**Student:** The retarded and the time-ordered Green's function are built from the same operators. Why should they obey different Hilbert-transform relations?

**Lecturer:** The difference follows from their definitions, so let us fix those. Set $\hbar=1$. Take fermions with a time-independent Hamiltonian $H$ that conserves the particle number $\hat N$. At zero temperature the system is in the state $|0\rangle$, assumed to be the nondegenerate ground state of $H-\mu\hat N$, with $N$ particles and energy $E_0$. Let $c$ annihilate a fermion in one normalized spin orbital, so that $cc^\dagger+c^\dagger c=1$, and put $c(t)=e^{iHt}ce^{-iHt}$. The diagonal elements for this orbital are

$$G^R(t)=-i\theta(t)\langle c(t)c^\dagger+c^\dagger c(t)\rangle,$$

$$G^T(t)=-i\theta(t)\langle c(t)c^\dagger\rangle+i\theta(-t)\langle c^\dagger c(t)\rangle ,$$

where $\theta$ is the step function and the averages are taken in $|0\rangle$. We transform to frequency with $\int dt\,e^{i\omega t-\eta|t|}$ and let $\eta\to0^+$ at the end.

**Student:** The chemical potential appears in neither definition. How can the result depend on it?

**Lecturer:** It enters through the state. Insert a complete set of eigenstates of $H$ between the two operators, with $N+1$ particles in the first average and $N-1$ in the second:

$$\langle c(t)c^\dagger\rangle=\int A^+(\omega')e^{-i\omega't}d\omega',\qquad \langle c^\dagger c(t)\rangle=\int A^-(\omega')e^{-i\omega't}d\omega',$$

$$A^+(\omega)=\sum_j|\langle j|c^\dagger|0\rangle|^2\,\delta\big(\omega-E_j^{N+1}+E_0\big),$$

$$A^-(\omega)=\sum_l|\langle l|c|0\rangle|^2\,\delta\big(\omega-E_0+E_l^{N-1}\big).$$

Since $|0\rangle$ minimizes $H-\mu\hat N$, we have $E_j^{N+1}-E_0>\mu$ and $E_0-E_l^{N-1}<\mu$. So $A^+$ lies above $\mu$ and $A^-$ below it. With the spectral function $A=A^++A^-$, this gives

$$A^+(\omega)-A^-(\omega)=\operatorname{sgn}(\omega-\mu)\,A(\omega). \tag{1}$$

Both parts are real and nonnegative. At $t=0$ the averages give $\int A^-d\omega=\langle c^\dagger c\rangle\equiv n$, the occupation, and $\int A^+d\omega=1-n$. Hence $\int A\,d\omega=1$.

**Student:** So far both functions contain the same information. Where do they part?

**Lecturer:** In the time integrals. With $x=\omega-\omega'$,

$$-i\int_0^\infty e^{ixt-\eta t}dt=\frac1{x+i\eta},\qquad i\int_{-\infty}^0e^{ixt+\eta t}dt=\frac1{x-i\eta}.$$

The retarded function has both averages at positive times, whereas the time-ordered one has the removal term at negative times. Therefore

$$G^R(\omega)=\lim_{\eta\to0^+}\int\frac{A(\omega')}{\omega-\omega'+i\eta}\,d\omega', \tag{2}$$

$$G^T(\omega)=\lim_{\eta\to0^+}\int\left[\frac{A^+(\omega')}{\omega-\omega'+i\eta}+\frac{A^-(\omega')}{\omega-\omega'-i\eta}\right]d\omega'. \tag{3}$$

Now define, for complex $z$,

$$G(z)=\int\frac{A(\omega')}{z-\omega'}\,d\omega'. \tag{4}$$

This function is analytic off the real axis, and (2) says that $G^R(\omega)=G(\omega+i0)$.

**Student:** You assert analyticity without knowing what $A$ looks like.

**Lecturer:** Its finite total weight suffices. Choose a nonreal $z_0$. For $|z-z_0|<|\operatorname{Im}z_0|$ the geometric series

$$\frac1{z-\omega'}=\sum_{k=0}^\infty\frac{(z_0-z)^k}{(z_0-\omega')^{k+1}}$$

converges uniformly in real $\omega'$, because $|z_0-\omega'|\ge|\operatorname{Im}z_0|$. We may integrate it against $A$ term by term, and the outcome is a convergent power series for $G$ around $z_0$.

**Student:** The limit onto the axis still worries me. Your $A$ is a sum of delta functions, and at each of them (2) diverges.

**Lecturer:** For pointwise statements we add a premise. The infinite-system limit is taken before $\eta\to0^+$, and in that limit $A$ is assumed to be an ordinary function that vanishes for $|\omega|>L$, with some finite $L$. It consists of finitely many continuously differentiable pieces with bounded derivatives. Call a real frequency *regular* if it is neither an endpoint of a piece nor $\mu$. From here on $\omega$ is regular.

Split the kernel:

$$\frac1{x\pm i\eta}=\frac{x}{x^2+\eta^2}\mp\frac{i\eta}{x^2+\eta^2}.$$

In the second term substitute $\omega'=\omega+\eta u$. Since $A$ is bounded and continuous at $\omega$, dominated convergence gives

$$\int\frac{\eta\,A(\omega')\,d\omega'}{(\omega-\omega')^2+\eta^2}=\int\frac{A(\omega+\eta u)}{1+u^2}\,du\;\to\;\pi A(\omega).$$

In the first term pair the points $\omega'=\omega\mp x$:

$$\int_0^\infty\frac{x\,[A(\omega-x)-A(\omega+x)]}{x^2+\eta^2}\,dx\;\to\;\int_0^\infty\frac{A(\omega-x)-A(\omega+x)}{x}\,dx.$$

The bracket is of order $x$ at small $x$, so dominated convergence applies again. The last integral is the principal value $P\!\int A(\omega')\,d\omega'/(\omega-\omega')$.

The same steps hold for $A^+$ and $A^-$ separately. The first term of the kernel does not depend on the sign of $i\eta$, so there the two parts of (3) add. In the second term they subtract, and (1) applies. The result is

$$\operatorname{Re}G^R(\omega)=\operatorname{Re}G^T(\omega)=P\!\int\frac{A(\omega')}{\omega-\omega'}\,d\omega', \tag{5}$$

$$\operatorname{Im}G^R(\omega)=-\pi A(\omega),\qquad \operatorname{Im}G^T(\omega)=-\pi\operatorname{sgn}(\omega-\mu)\,A(\omega). \tag{6}$$

**Student:** Where did you need a diagonal element?

**Lecturer:** In calling the two terms the real and the imaginary part. That requires real $A$, which the squared moduli guarantee. For two different orbitals $a$ and $b$ the weights are products such as $\langle0|c_a|j\rangle\langle j|c_b^\dagger|0\rangle$, which can be complex.

Now solve (6) for $A$ and insert it in (5):

$$\operatorname{Re}G^R(\omega)=-\frac1\pi P\!\int\frac{\operatorname{Im}G^R(\omega')}{\omega-\omega'}\,d\omega', \tag{7}$$

$$\operatorname{Re}G^T(\omega)=-\frac1\pi P\!\int\frac{\operatorname{sgn}(\omega'-\mu)\operatorname{Im}G^T(\omega')}{\omega-\omega'}\,d\omega'. \tag{8}$$

**Student:** That is half of a Hilbert pair. Can you also get the imaginary part from the real part?

**Lecturer:** Yes, by Cauchy's theorem. By the Sokhotski–Plemelj theorem, $G$ extends continuously to the axis from above wherever $A$ is locally Lipschitz continuous. A jump of $A$ adds a logarithmic singularity, and a detour of radius $r$ around it contributes a term of order $r\ln r$, which vanishes with $r$.

Integrate $G(z)/(z-\omega)$ along the real axis, pass above $\omega$ on a small semicircle, and close the contour in the upper half plane. Equation (4) gives $|G(z)|\le1/(|z|-L)$ for $|z|>L$, so the large arc drops out. The small semicircle is traversed clockwise and gives $-i\pi G^R(\omega)$. No singularity is enclosed, so

$$P\!\int\frac{G^R(\omega')}{\omega'-\omega}\,d\omega'=i\pi G^R(\omega).$$

The imaginary part of this equation reproduces (7). Its real part, together with (5) and (6), gives the inverse relations:

$$\operatorname{Im}G^R(\omega)=\frac1\pi P\!\int\frac{\operatorname{Re}G^R(\omega')}{\omega-\omega'}\,d\omega',$$

$$\operatorname{Im}G^T(\omega)=\frac{\operatorname{sgn}(\omega-\mu)}{\pi}P\!\int\frac{\operatorname{Re}G^T(\omega')}{\omega-\omega'}\,d\omega'.$$

**Student:** By (5) and (6), $G^T$ equals $G(\omega+i0)$ above $\mu$ and $G(\omega-i0)$ below it. So your $G$ needs both half planes. But some other function, analytic in a single half plane, might have $G^T$ as its boundary value.

**Lecturer:** Suppose there is one. Let $F$ be analytic in the upper half plane and continuous up to the axis at regular points, with $F=G^T$ there. Equations (5) and (6) give

$$G^T(\omega)-G(\omega+i0)=2\pi iA^-(\omega),\qquad G^T(\omega)-G(\omega-i0)=-2\pi iA^+(\omega). \tag{9}$$

On an interval of regular points beyond $L$ the spectral function vanishes, so $F-G$ has boundary value zero there. By the Schwarz reflection principle, $F-G$ continues analytically across that interval. It then vanishes on a segment inside its domain, and the identity theorem forces $F=G$ throughout the upper half plane. The first equation in (9) now requires $A^-=0$, that is, $n=0$.

The same argument in the lower half plane uses the second equation and requires $A^+=0$, that is, $n=1$.

**Student:** Then there are exceptions.

**Lecturer:** There are these two. For an empty orbital $G^T(\omega)=G(\omega+i0)$, and for a full one $G^T(\omega)=G(\omega-i0)$. **For $0<n<1$, $G^T$ is the boundary value of no function analytic in a single half plane.**

**Student:** Show me in an example how much the sign factor in (8) changes.

**Lecturer:** Take a model of graphene: independent electrons on equivalent sites, with two-dimensional bands $\varepsilon=\pm v|\mathbf k|$ of constant velocity $v$, cut off at $|\varepsilon|=D$. For independent electrons each level enters $A$ with its squared overlap with the orbital. For an orbital on one site, $A$ is therefore the density of states per site and spin. Counting states gives $k\,dk\propto|\varepsilon|\,d\varepsilon$, and unit total weight fixes the prefactor:

$$A(\omega)=\frac{|\omega|}{D^2}\quad\text{for }|\omega|<D,\qquad A(\omega)=0\quad\text{for }|\omega|>D.$$

Combine $\omega'$ with $-\omega'$ in (4) and substitute $s=\omega'^2$:

$$G(z)=\frac1{D^2}\int_0^D\frac{2z\omega'\,d\omega'}{z^2-\omega'^2}=\frac z{D^2}\int_0^{D^2}\frac{ds}{z^2-s}=-\frac z{D^2}\operatorname{Log}\!\left(1-\frac{D^2}{z^2}\right).$$

The principal branch applies, because $1-s/z^2$ avoids zero and the negative real axis for nonreal $z$. For $z=\omega+i0$ with $0<|\omega|<D$, the argument of the logarithm is negative and is approached with phase $\pi\operatorname{sgn}\omega$. Thus

$$G^R(\omega)=\frac{\omega}{D^2}\ln\left|\frac{\omega^2}{D^2-\omega^2}\right|-i\pi\frac{|\omega|}{D^2}, \tag{10}$$

in agreement with (6). For $0<\mu<D$ the occupation is $n=\tfrac12\left(1+\mu^2/D^2\right)$, which lies strictly between 0 and 1.

**Student:** And if I put $\operatorname{Im}G^T$ into the retarded relation (7) anyway?

**Lecturer:** You obtain the principal-value integral of $A^+-A^-$, which is twice that of $A^+$ minus that of $A$; call it $W(\omega)$. An antiderivative of $\omega'/(\omega-\omega')$ with respect to $\omega'$ is $-\omega'-\omega\ln|\omega-\omega'|$. Evaluating it between $\mu$ and $D$ gives

$$W(\omega)=\frac2{D^2}\left[\mu-D+\omega\ln\left|\frac{\omega-\mu}{\omega-D}\right|\right]-\operatorname{Re}G^T(\omega). \tag{11}$$

Assume a cutoff $D$ of 7 eV for the model. Set $\mu$ at 0.5 eV and $\omega$ at 0.2 eV, both measured from the Dirac point, so that $\omega$ lies among the occupied states. The occupation is 0.5026, and (5), (6) and (10) give these values for the model:

| Function | Real part (eV⁻¹) | Imaginary part (eV⁻¹) |
|---|---|---|
| $G^R(\omega)$ | −0.0290 | −0.0128 |
| $G^T(\omega)$ | −0.0290 | 0.0128 |

Numerical integration of (8), with its sign factor, returns −0.0290 eV⁻¹, the real part in the table. Without the sign factor you get (11), which is −0.262 eV⁻¹, or 9.02 times the correct value.

As the frequency $\omega$ is swept through the Dirac point and the chemical potential, with $D$ fixed at 7 eV and $\mu$ at 0.5 eV, the plot shows that $\operatorname{Im}G^R=-\pi|\omega|/D^2$ is never positive, while $\operatorname{Im}G^T$ is its mirror image below $\mu$ and jumps at $\mu$ to coincide with it above. The common real part passes smoothly through $\mu$. The result $W$ of omitting the sign factor lies well below that real part over the whole range shown, and it turns the jump into a spurious logarithmic singularity at $\mu$.

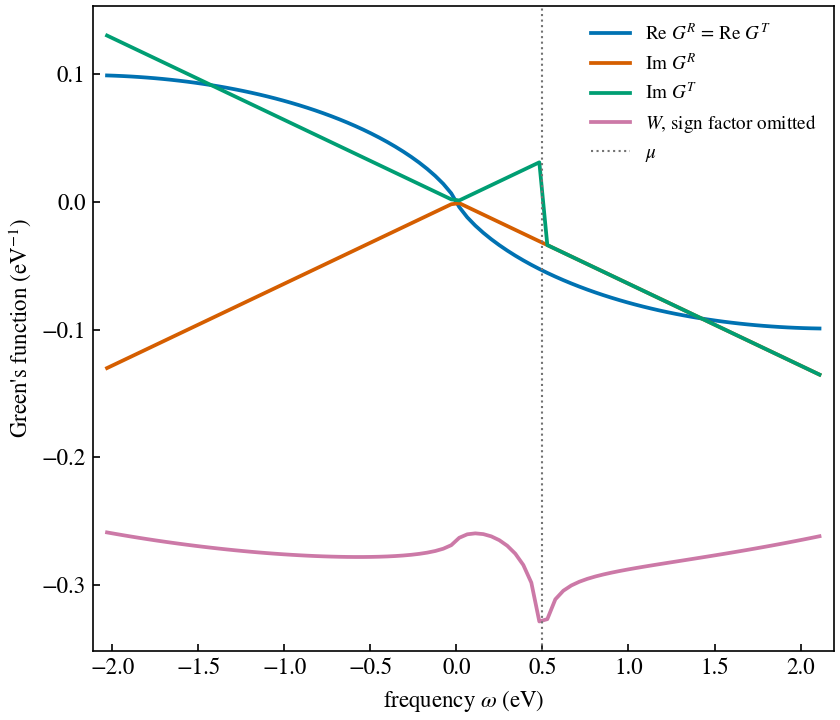

